Hertzian asperity wear at fixed separation: a wrong count and its repair

The wrong attempt

Lecturer: The attempt on your sheet is wrong, and so are the pressure and the copper removal it ends with. State the premises, then read it out.

Student: A flat copper wafer slides at speed V over a soft pad, without conditioning. Heights z are measured from a fixed plane in the pad, and the wafer surface is held at z = d. The asperities are independent Hertzian spheres whose tip radius R stays fixed as they wear. With contact modulus E*, one of unloaded height z > d has contact area πR(z − d) and load (4/3)E*√R (z − d)^(3/2). By Archard's law its height falls at kV times its mean contact pressure, k being the wear coefficient:

dz/dt = v(z) = −C√(z − d), with C = 4kVE*/(3π√R).  (1)

Asperities with z ≤ d do not wear. Let φ(z,t) dz be the number per unit pad area with heights in dz. The nominal pressure P and the thickness h of copper removed under Preston's law, with coefficient K, are

P = (4/3)E*√R ∫ (z − d)^(3/2) φ dz,  h = KV ∫ P dt,  (2)

integrated over z > d and over the polish. Above the plane I start from φ₀(z) = (N₀/σ) exp[−(z − d)/σ], so there are N₀ contacts per unit area and the initial pressure is P₀ = √π N₀E*σ√(Rσ).

Lecturer: And your numbers?

Student: The polish lasts five minutes, t = 300 s, at V = 1 m/s. I assume a model pad with Young's modulus E = 30 MPa, Poisson ratio ν = 0.4, R = 50 µm, σ = 2 µm and N₀ = 10 mm⁻². I also assume k = 2 × 10⁻¹⁵ Pa⁻¹ and K = 5 × 10⁻¹³ Pa⁻¹.

For copper I take the compiled room-temperature values listed by Blaschke, C₁₁ = 168.3 GPa, C₁₂ = 121.2 GPa and C₄₄ = 75.7 GPa. I treat it as isotropic, with the Voigt moduli B = (C₁₁ + 2C₁₂)/3 and G = (C₁₁ − C₁₂ + 3C₄₄)/5. Then

1/E* = (1 − ν²)/E + (3B + 4G)/[4G(3B + G)],

which gives E* = 35.7 MPa and P₀ = 12.7 kPa.

Lecturer: Now the four lines. Put a subscript w on what they produce, for "wrong".

Student: Here they are.

(i) With y = √(z − d), equation (1) becomes dy/dt = −C/2, so y = y₀ − Ct/2 until y reaches zero.

(ii) An asperity now at z > d therefore started at z₀ = d + (y + Ct/2)².

(iii) The density travels with the asperities, so φ_w(z,t) = φ₀(z₀).

(iv) With u = y/√σ, s = t/τ and τ = 2√σ/C = 3π√(Rσ)/(2kVE*), this reads φ_w dz = 2N₀ u exp[−(u + s)²] du.

For the integrals I define Iₘ(s) = ∫ uᵐ exp[−(u + s)²] du, with u from 0 to ∞. Then I₀ = (√π/2) erfc s and I₁ = ½ exp(−s²) − sI₀, and for m ≥ 1 integration by parts gives

2Iₘ₊₁ = mIₘ₋₁ − 2sIₘ,  dIₘ/ds = −mIₘ₋₁.  (3)

In particular I₃(0) = 1/2 and I₅(0) = 1. Equation (2) then yields

P_w = 8P₀I₄/(3√π),  h_w = 8KVP₀τ(1 − I₅)/(15√π).

Here τ = 660 s and s = 0.455, so I end with P_w = 2.88 kPa and h_w = 1010 nm. The density is positive, it starts as φ₀, and the pressure falls. Why should I distrust it?

The symptom

Lecturer: Count your asperities.

Student: Integrating line (iv), the number above the plane is

N_w = 2N₀I₁ = N₀[exp(−s²) − √π s erfc s],

or 39.4% of N₀. The rest have worn down to the wafer plane.

Lecturer: Line (i) lets us check that. Each asperity reaches the plane at the finite time 2y₀/C and stays there. By time t the arrivals are those that started between d and d + C²t²/4. Their number per unit area is

M = N₀[1 − exp(−s²)],  (4)

or 18.7% of N₀. Adding the two groups gives

N_w + M = N₀(1 − √π s erfc s).

So 41.9% of the original contacts are neither above the plane nor on it. Equation (1) shortens asperities and destroys none, so the sum has to be N₀.

The faulty line

Student: But lines (i) and (ii) just solve (1), and a transported quantity is constant along its characteristics.

Lecturer: Those two lines stand. The fault is line (iii). What travels unchanged is the number in an interval, φ dz. The taller end of an interval wears faster than the shorter end, so the interval shrinks and the density in it rises. Conservation of number is the population balance

∂φ/∂t + ∂(vφ)/∂z = 0.  (5)

Your function solves ∂φ/∂t + v ∂φ/∂z = 0 instead. Put it into the left side of (5) and you are left with φ_w ∂v/∂z = −Cφ_w/(2y), a false sink acting at every height above the plane.

The mended derivation

Lecturer: Replace line (iii) by φ dz = φ₀(z₀) dz₀. Line (ii) supplies the Jacobian, dz₀/dz = (y + Ct/2)/y. Hence, for z > d,

φ(z,t) = φ₀(d + (y + Ct/2)²) [1 + Ct/(2y)].  (6)

This step holds for any initial density φ₀.

Student: That diverges at the plane, where mine was finite. How can an infinite density repair a count?

Lecturer: The spike goes as 1/√(z − d), which is integrable: dz = 2y dy cancels the 1/y. In your variables,

φ dz = 2N₀(u + s) exp[−(u + s)²] du.  (7)

Its integral is N = N₀ exp(−s²), and with (4) we get N + M = N₀.

Student: Then is M the area under the spike? And how can anything arrive at a plane where the wear speed is zero?

Lecturer: The spike belongs to N, the asperities still being worn. The arrivals are a separate term, M δ(z − d), where δ is the Dirac delta, and they carry no load. Below the plane φ₀ is unchanged.

As for arriving, the speed Cy vanishes while the density grows as 1/y. The downward flux Cyφ therefore tends to (C²t/2) φ₀(d + C²t²/4), which equals dM/dt from (4). Your bounded density gives zero flux at the plane, so it could not have delivered any arrivals.

The size of the error

Lecturer: Insert (7) into (2). By (3) the load integral is 2I₄ + 2sI₃ = 3I₂, so

P = 4P₀I₂/√π = P₀[(1 + 2s²) erfc s − (2s/√π) exp(−s²)],

h = 2KVP₀τ(1 − 2I₃)/(3√π).

Student: The Jacobian is largest near the plane, where the load per asperity vanishes. Does it matter for the pressure?

Lecturer: It exceeds 1 at every height once t > 0. The shortfall is P − P_w = 8P₀sI₃/(3√π), which is positive. After five minutes the model gives these results.

Loaded contacts: 8.13 mm⁻². Your 3.94 mm⁻² is 52% too low.

Nominal pressure: 4.03 kPa. Your 2.88 kPa is 29% too low, as is your final removal rate KVP_w.

Copper removed: 1150 nm. Your 1010 nm is 13% too low, a shortfall of 140 nm.

Student: Could I keep my curve and rescale it by N/N_w to restore the count?

Lecturer: That gives 5.94 kPa, which is 47% too high. A constant factor restores asperities in the same proportion at all heights, whereas the Jacobian restores them preferentially near the plane, where each carries less load.

The spike at the plane is what both of your curves miss when we plot the densities against height at t = 300 s, with the initial φ₀ for comparison. Your φ_w lies below the correct φ everywhere above the plane. The rescaled curve holds the right number of asperities, but it crosses φ at z − d = 0.37 µm and puts too many at greater heights, where the loads are larger.

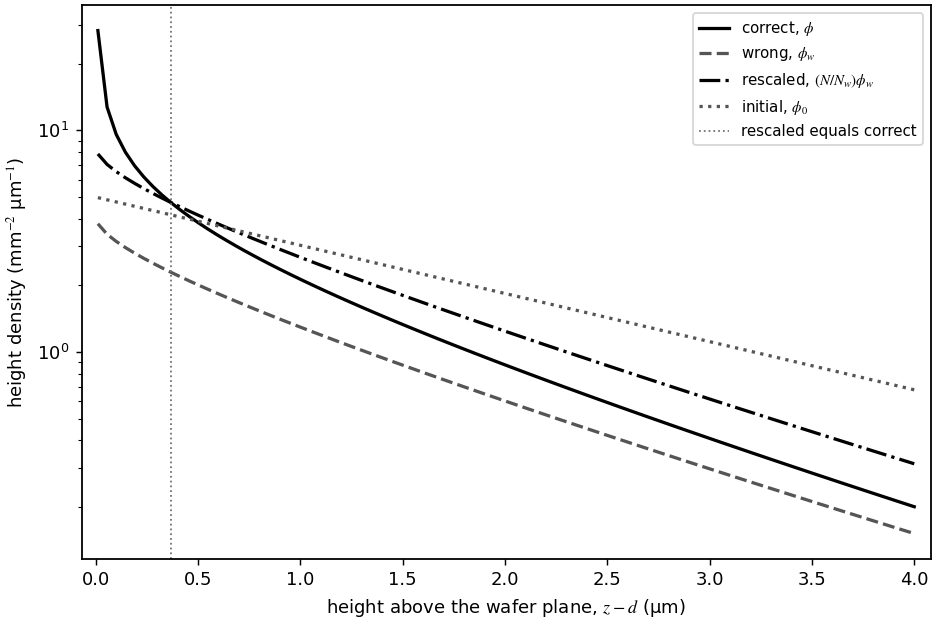

Student: Both pressures tend to zero, though. Does the error in the removal fade in a longer polish?

Lecturer: No. As s → ∞ every Iₘ vanishes, so h tends to 2KVP₀τ/(3√π) and h_w to 8KVP₀τ/(15√π). Their ratio h_w/h tends to 4/5. At fixed separation, with fixed tip radius and constant k, K and V, omitting the Jacobian loses one fifth of all the copper that this pad can remove.